Dear colleague,

Fock exchange with the bare Coulomb interaction gives the band of an electron gas an infinite slope at the Fermi surface, and screening the interaction makes that slope finite. I derive here the screened self-energy, its slope, the density of states and the occupied bandwidth, so that you can see which part of a range-separated hybrid controls each of them. The numbers at the end are for a model of sodium.

## Premises

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with lengths in bohr and energies in hartree. The results hold under four premises.

1. The electrons are nonrelativistic and form an infinite, uniform, spin-unpolarised gas of density $n$ at zero temperature. A rigid positive background cancels their Hartree potential.
2. The orbitals are plane waves, occupied for both spins up to the Fermi wave number $k_F$, so that $n=k_F^3/3\pi^2$.
3. The Coulomb interaction is split into a short-range Yukawa part $e^{-Lr}/r$ and a long-range part $(1-e^{-Lr})/r$, with a fixed inverse length $L>0$. A fraction $a$ of the first and a fraction $b$ of the second are treated as Fock exchange, where $a$ and $b$ are constants between 0 and 1.
4. The rest of exchange and correlation is a functional of the density and its gradient, so its potential in the uniform gas is a constant $V$. The band energies are the eigenvalues of the one-electron equation obtained by varying the total energy with respect to the orbitals, the generalised Kohn–Sham equation.

By the third premise, the interaction that enters the Fock term is

$$w(r)=a\,\frac{e^{-Lr}}{r}+b\,\frac{1-e^{-Lr}}{r}=(a-b)\,\frac{e^{-Lr}}{r}+\frac{b}{r}.\tag{1}$$

I call the case $b=0$ a screened hybrid and the case $a=b$ a global hybrid. Hartree–Fock exchange is $a=b=1$.

## From the Fock operator to an integral

Let $\gamma_\sigma(\mathbf r,\mathbf r')=\sum_{\rm occ}\varphi(\mathbf r)\varphi^*(\mathbf r')$ be the density matrix of the occupied orbitals of spin $\sigma$. The Fock energy is

$$E_x=-\frac12\sum_\sigma\iint|\gamma_\sigma(\mathbf r,\mathbf r')|^2\,w(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r'.$$

The density matrix appears twice, so varying with respect to $\varphi^*$ cancels the factor 1/2 and gives the operator

$$(\hat\Sigma\varphi)(\mathbf r)=-\int\gamma_\sigma(\mathbf r,\mathbf r')\,w(|\mathbf r-\mathbf r'|)\,\varphi(\mathbf r')\,d^3r'.$$

It couples orbitals of equal spin, so no spin factor enters. For the filled Fermi sphere, $\gamma_\sigma$ is the integral of $e^{i\mathbf p\cdot(\mathbf r-\mathbf r')}/(2\pi)^3$ over $p<k_F$. Insert $\varphi=e^{i\mathbf k\cdot\mathbf r}$ and integrate over $\mathbf r-\mathbf r'$. The same plane wave comes back, multiplied by the exchange self-energy

$$\Sigma(k)=-\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\,\tilde w(|\mathbf k-\mathbf p|),\tag{2}$$

where $\tilde w(q)=\int w(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$. For the Yukawa interaction, the angular integration in this transform leaves

$$\frac{4\pi}{q}\int_0^\infty e^{-Lr}\sin(qr)\,dr=\frac{4\pi}{q^2+L^2}.\tag{3}$$

Write $\Sigma_L$ for the self-energy (2) with the kernel (3). As $L\to0$ the kernel rises monotonically to $4\pi/q^2$, which is integrable at the origin in three dimensions. By monotone convergence, the Coulomb self-energy $\Sigma_0$ is therefore the limit of $\Sigma_L$. Since (2) is linear in the interaction, the band of the hybrid (1) is

$$\varepsilon(k)=\frac{k^2}{2}+V+(a-b)\,\Sigma_L(k)+b\,\Sigma_0(k).\tag{4}$$

## The screened self-energy

Take $\mathbf k$ as the polar axis, and let $\mu$ be the cosine of the angle between $\mathbf p$ and $\mathbf k$. The azimuth contributes $2\pi$, so

$$\Sigma_L(k)=-\frac1\pi\int_0^{k_F}p^2\,dp\int_{-1}^{1}\frac{d\mu}{k^2+p^2+L^2-2kp\mu}.\tag{5}$$

With the abbreviations $D_\pm=(p\pm k)^2+L^2$, the inner integral is $\ln(D_+/D_-)/2kp$, and

$$\Sigma_L(k)=-\frac{1}{2\pi k}\int_0^{k_F}p\,\ln\frac{D_+}{D_-}\,dp.\tag{6}$$

Integrate by parts, choosing $u=(p^2-k^2+L^2)/2$ as the antiderivative of $p$. This choice can be written in two ways,

$$2u=D_+-2k(p+k)=D_-+2k(p-k).$$

Use the first form with $D_+$ and the second with $D_-$, and then substitute $(p\pm k)^2=D_\pm-L^2$:

$$\begin{aligned}u\,\frac{\partial}{\partial p}\ln\frac{D_+}{D_-}&=2u\left[\frac{p+k}{D_+}-\frac{p-k}{D_-}\right]\\&=2k-2k\left[\frac{(p+k)^2}{D_+}+\frac{(p-k)^2}{D_-}\right]\\&=-2k+2kL^2\left[\frac1{D_+}+\frac1{D_-}\right].\end{aligned}$$

The antiderivative of $L/D_\pm$ is $\arctan[(p\pm k)/L]$. At $p=0$ the two arctangents cancel, and the boundary term $u\ln(D_+/D_-)$ vanishes because $D_+=D_-$ there. Define

$$\Lambda(k)=\ln\frac{(k+k_F)^2+L^2}{(k-k_F)^2+L^2}.$$

Subtracting the integral of the last line from the boundary term at $p=k_F$, and multiplying by $-1/2\pi k$, gives the screened exchange self-energy:

$$\boxed{\Sigma_L(k)=-\frac1\pi\left\{k_F+\frac{k_F^2-k^2+L^2}{4k}\,\Lambda(k)-L\left[\arctan\frac{k_F+k}{L}+\arctan\frac{k_F-k}{L}\right]\right\}}\tag{7}$$

As $L\to0$ the arctangents stay bounded while their prefactor vanishes, which leaves

$$\Sigma_0(k)=-\frac1\pi\left\{k_F+\frac{k_F^2-k^2}{2k}\,\ln\left|\frac{k+k_F}{k-k_F}\right|\right\}.\tag{8}$$

This function is continuous at $k_F$, with the value $-k_F/\pi$, because $x\ln|x|\to0$ as $x\to0$.

## The slope

Suppose that $\tilde w$ is a smooth function of the vector $\mathbf k-\mathbf p$, as the kernel (3) is for $L>0$. In (2) the gradient with respect to $\mathbf k$ can then be replaced by minus the gradient with respect to $\mathbf p$. The divergence theorem turns the volume integral into one over the Fermi surface, and its component along $\mathbf k$ is

$$\Sigma'(k)=\frac{k_F^2}{4\pi^2}\int_{-1}^{1}\mu\,\tilde w(q)\,d\mu,\qquad q^2=k^2+k_F^2-2kk_F\mu.\tag{9}$$

The prime denotes $d/dk$. For the Yukawa kernel put $A=k^2+k_F^2+L^2$ and $B=2kk_F$, so that $A>B$. Combining the contributions of $\mu$ and $-\mu$ gives

$$\Sigma_L'(k)=\frac{k_F^2}{\pi}\int_{-1}^{1}\frac{\mu\,d\mu}{A-B\mu}=\frac{k_F^2}{\pi}\int_0^1\frac{2B\mu^2\,d\mu}{A^2-B^2\mu^2}.\tag{10}$$

The first integral equals $(A/B^2)\ln[(A+B)/(A-B)]-2/B$, and this logarithm is $\Lambda(k)$. Hence

$$\Sigma_L'(k)=\frac1\pi\left[\frac{k^2+k_F^2+L^2}{4k^2}\,\Lambda(k)-\frac{k_F}{k}\right].\tag{11}$$

For $k\ne k_F$, differentiating (8) gives the same expression with $L=0$:

$$\Sigma_0'(k)=\frac1\pi\left[\frac{k^2+k_F^2}{2k^2}\,\ln\left|\frac{k+k_F}{k-k_F}\right|-\frac{k_F}{k}\right].\tag{12}$$

The last integrand in (10) is positive and decreases as $L$ grows. For $k>0$ and $k\neq k_F$ we therefore have

$$0<\Sigma_L'(k)<\Sigma_0'(k).\tag{13}$$

It follows that the band velocity $\varepsilon'=k+a\Sigma_L'+b(\Sigma_0'-\Sigma_L')$ is at least the free value $k$. The band is continuous and rises monotonically, so the Fermi sphere of the second premise does contain the lowest eigenvalues.

The number of states per unit volume with wave number below $k$, counting both spins, is $k^3/3\pi^2$. Its derivative with respect to energy is the density of states,

$$g(\varepsilon)=\frac{k^2}{\pi^2\,\varepsilon'(k)}.\tag{14}$$

For free electrons its value at the Fermi level is $g_0=k_F/\pi^2$.

## Screening removes the logarithm

Setting $k=k_F$ in (11) gives

$$\boxed{\Sigma_L'(k_F)=\frac1\pi\left[\frac{2k_F^2+L^2}{4k_F^2}\,\ln\left(1+\frac{4k_F^2}{L^2}\right)-1\right]}\tag{15}$$

which is finite for every $L>0$. As $L/k_F\to0$, the prefactor of the logarithm tends to 1/2 and the logarithm approaches $2\ln(2k_F/L)$, so

$$\Sigma_L'(k_F)=\frac1\pi\left[\ln\frac{2k_F}{L}-1\right]+o(1),\tag{16}$$

where $o(1)$ stands for terms that vanish in the limit. By (14), a screened hybrid has a nonzero density of states at the Fermi energy $\varepsilon_F=\varepsilon(k_F)$:

$$\frac{g(\varepsilon_F)}{g_0}=\frac{1}{1+a\,\Sigma_L'(k_F)/k_F}\qquad(b=0).\tag{17}$$

You can locate the origin of the logarithm by using the momentum transfer as the variable in (9). At $k=k_F$ we have $\mu=1-q^2/2k_F^2$, and therefore

$$\Sigma'(k_F)=\frac{1}{4\pi^2}\int_0^{2k_F}q\left(1-\frac{q^2}{2k_F^2}\right)\tilde w(q)\,dq.\tag{18}$$

For $L\ll q\ll k_F$ the Yukawa kernel makes the integrand, with its prefactor, approach $1/\pi q$. The logarithm thus comes from small momentum transfers across the Fermi surface, and $L$ cuts it off from below.

Equation (18) gives a finite slope for any smooth, bounded kernel. This includes the short-range interaction $\operatorname{erfc}(\omega r)/r$ with $\omega>0$, whose transform $4\pi(1-e^{-q^2/4\omega^2})/q^2$ tends to $\pi/\omega^2$ at $q=0$.

## A long-range fraction restores it

Now let $b>0$, and put $\delta=k-k_F$. As $\delta\to0$, the slope (12) becomes $[\ln(2k_F/|\delta|)-1]/\pi+o(1)$, while the screened slope tends to (15). The derivative of (4) is then

$$\varepsilon'(k)=\frac b\pi\ln\frac{2k_F}{|\delta|}+C+o(1),\qquad C=k_F+(a-b)\,\Sigma_L'(k_F)-\frac b\pi.\tag{19}$$

The constant $C$ is finite, so no choice of $a$ or of $L>0$ can cancel the divergence. Its coefficient is fixed by $b$, the strength of the $1/r$ tail in (1).

To express this in terms of energy, integrate (19) from $k_F$:

$$\varepsilon-\varepsilon_F=\delta\left[\frac b\pi\left(\ln\frac{2k_F}{|\delta|}+1\right)+C+o(1)\right].\tag{20}$$

Take the logarithm of the absolute value of both sides. The bracket contributes a logarithm of a logarithm, so the ratio of $\ln(k_F^2/|\varepsilon-\varepsilon_F|)$ to $\ln(2k_F/|\delta|)$ tends to 1. Inserting (19) in (14) gives, to leading order,

$$g(\varepsilon)\sim\frac{k_F^2}{\pi b\,\ln\left(k_F^2/|\varepsilon-\varepsilon_F|\right)}\longrightarrow0\qquad(\varepsilon\to\varepsilon_F).\tag{21}$$

Any nonzero long-range fraction therefore makes the density of states vanish at the Fermi level. No gap opens, since the band remains continuous.

## The occupied bandwidth

Define the occupied bandwidth as $W=\varepsilon(k_F)-\varepsilon(0)$, from which the constant $V$ drops out. At $k=0$ the integrand of (5) does not depend on $\mu$, so

$$\Sigma_L(0)=-\frac2\pi\int_0^{k_F}\frac{p^2\,dp}{p^2+L^2}=-\frac2\pi\left[k_F-L\arctan\frac{k_F}{L}\right].$$

Subtract this from (7) taken at $k_F$. The difference $\Delta_L=\Sigma_L(k_F)-\Sigma_L(0)$ is

$$\Delta_L=\frac1\pi\left[k_F-2L\arctan\frac{k_F}{L}+L\arctan\frac{2k_F}{L}-\frac{L^2}{4k_F}\ln\left(1+\frac{4k_F^2}{L^2}\right)\right].\tag{22}$$

For small $L$ both arctangents tend to $\pi/2$, and $\Delta_L=k_F/\pi-L/2+o(L)$. The width thus has a finite limit as the screening is removed, although the slope (16) diverges. With $\Delta_0=k_F/\pi$, equation (4) gives

$$W=\frac{k_F^2}{2}+(a-b)\,\Delta_L+b\,\frac{k_F}{\pi}.\tag{23}$$

Integrating (13) from 0 to $k_F$ shows that $0<\Delta_L<k_F/\pi$. The exchange contribution to (23) can be written as $a\Delta_L+b(k_F/\pi-\Delta_L)$, so each of the two fractions widens the band. If you measure an occupied width below the free-electron value $k_F^2/2$ at the same density, no choice of $a$, $b$ and $L$ within these premises will reproduce it.

## Numbers for a model of sodium

As a model of the conduction band of sodium, take the uniform gas with an assumed Wigner–Seitz radius $r_s$ of 4 bohr, defined by $n=3/4\pi r_s^3$. Take also an assumed screening parameter $L$ of 0.2 bohr$^{-1}$ and, for the partial hybrids, an assumed Fock fraction of 0.25. The results below belong to this model and are not measured properties of the metal.

The Fermi wave number is $k_F=(9\pi/4)^{1/3}/r_s$, or 0.480 bohr$^{-1}$, and the free-electron width is 3.13 eV. Unscreened exchange adds $k_F/\pi$, which is 4.16 eV. Screening reduces this addition to the value (22), 1.87 eV. The screened slope (15) is 0.232 in atomic units, against a free Fermi velocity of 0.480. Equations (23), (17) and (21) then give the following table.

| Fock term | $a$ | $b$ | $W$ (eV) | $g(\varepsilon_F)/g_0$ |
|---|---|---|---|---|
| None | 0 | 0 | 3.13 | 1 |
| Screened, partial | 0.25 | 0 | 3.60 | 0.892 |
| Screened, full | 1 | 0 | 5.01 | 0.674 |
| Global, partial | 0.25 | 0.25 | 4.17 | 0 |
| Long-range, full | 0 | 1 | 5.41 | 0 |
| Hartree–Fock | 1 | 1 | 7.29 | 0 |

The full screened hybrid has a wider band than the partial global hybrid, yet it keeps a nonzero density of states at the Fermi level. You therefore cannot infer the presence of the logarithm from the bandwidth.

The band velocity of the partial global hybrid keeps rising as $k$ approaches $k_F$ and overtakes that of the full screened hybrid, its logarithm (19) appearing as a straight line on the logarithmic axis of the figure. I plot $\varepsilon'(k)/k_F$ against the distance below the Fermi surface for the first four rows of the table, with $r_s$ = 4 bohr and $L$ = 0.2 bohr$^{-1}$. The partial and full screened hybrids level off at 1.12 and 1.48, the reciprocals of their values of $g(\varepsilon_F)/g_0$.

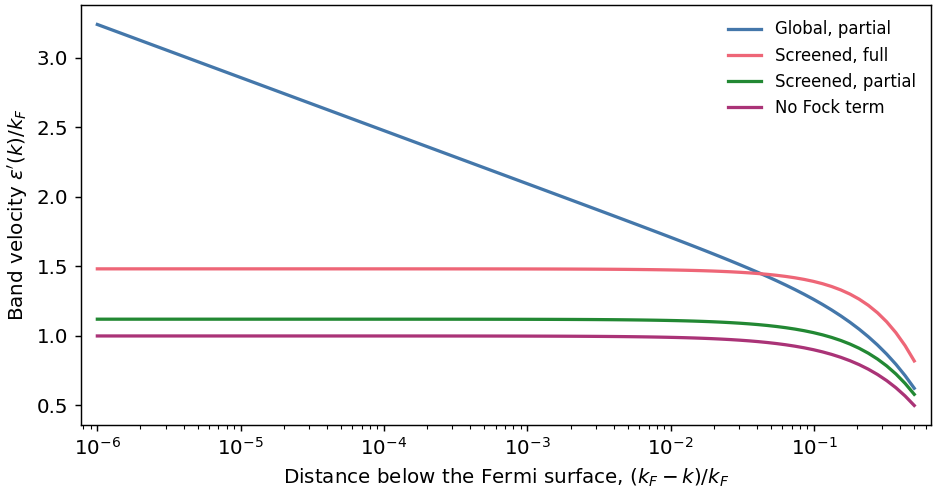

To find the energy scale of the dip in the partial global hybrid, I solve $g=g_0/2$ numerically just below $k_F$, using (12) and (14). The root lies at $(k_F-k)/k_F$ equal to 0.0019. By (4) and (8), this point is 25 meV below the Fermi level, so the fall from $g_0/2$ to zero takes place within the top 0.60 per cent of an occupied band 4.17 eV wide.